# The energy of a vacancy near a metal contact

Oxygen vacancies in an n-type oxide can drift towards a metal contact and collect there. In this model calculation, those that arrive sit in a single plane, with their charge spread evenly over it. Sweeping the voltage up and down leaves different numbers of them in the plane, because they move slowly. The figure compares the two sweep directions at the same instantaneous voltage, +0.2 V. The field points towards the metal everywhere, and the oxide is neutral at the far right.

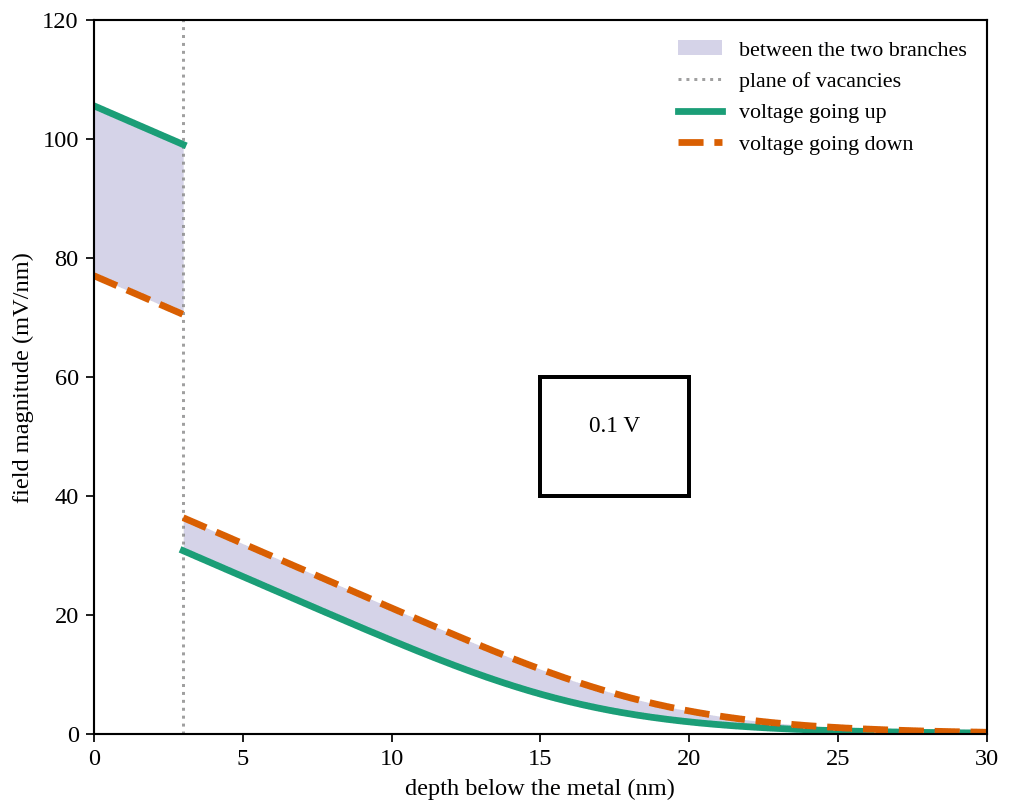

## Exercise

Each vacancy carries charge $+2e$, the relative permittivity is 25, and the temperature is 300 K.

1. Which sweep direction has more vacancies in the plane, and how many more per unit area?
2. In which direction is a vacancy in the plane more strongly bound, relative to the neutral bulk? Estimate the difference in electrostatic energy.

## Solution

**1. Count the charge from the steps.** A sheet of positive charge makes the field jump at the dotted line. The green step is the taller one, so the upward sweep has more vacancies in the plane.

The curves swap order at the line, so the two steps differ by the sum of the gaps on either side: about 28.5 mV/nm on the left and 5.5 mV/nm on the right, together 34 mV/nm. With $\varepsilon_0=0.0553\ e/(\text{V nm})$, Gauss's law gives the extra number per area:

$$\Delta n=\frac{25\times0.0553\times0.034}{2}\ \text{nm}^{-2}\approx0.024\ \text{nm}^{-2},$$

or $2.4\times10^{12}$ cm$^{-2}$.

**2. Find the energy from an area.** The binding energy is $2e$ times the potential difference between the plane and the neutral bulk, which is the area under a curve to the right of the dotted line. There the orange curve is higher, so a vacancy is more strongly bound on the downward sweep.

The difference is the area of the long, curved strip, but there is no need to integrate it. Both sweeps are at the same voltage, so the total areas under green and orange are equal. What green gains to the left of the line, it must lose to the right. The left-hand band has parallel edges and the same area:

$$\Delta\Phi\approx28.5\ \text{mV/nm}\times3\ \text{nm}\approx0.086\ \text{V}.$$

This is a little less than the area of the reference box. For charge $+2e$, the energy difference is therefore about **0.17 eV**.

At 300 K that is about 6.6 times the thermal energy, so the electrostatic Boltzmann factor favouring the plane is roughly 700 times smaller on the upward sweep. The field at the metal is stronger there, yet the vacancies are bound less strongly: those already in the plane screen the region beyond it, and so weaken the pull on later arrivals.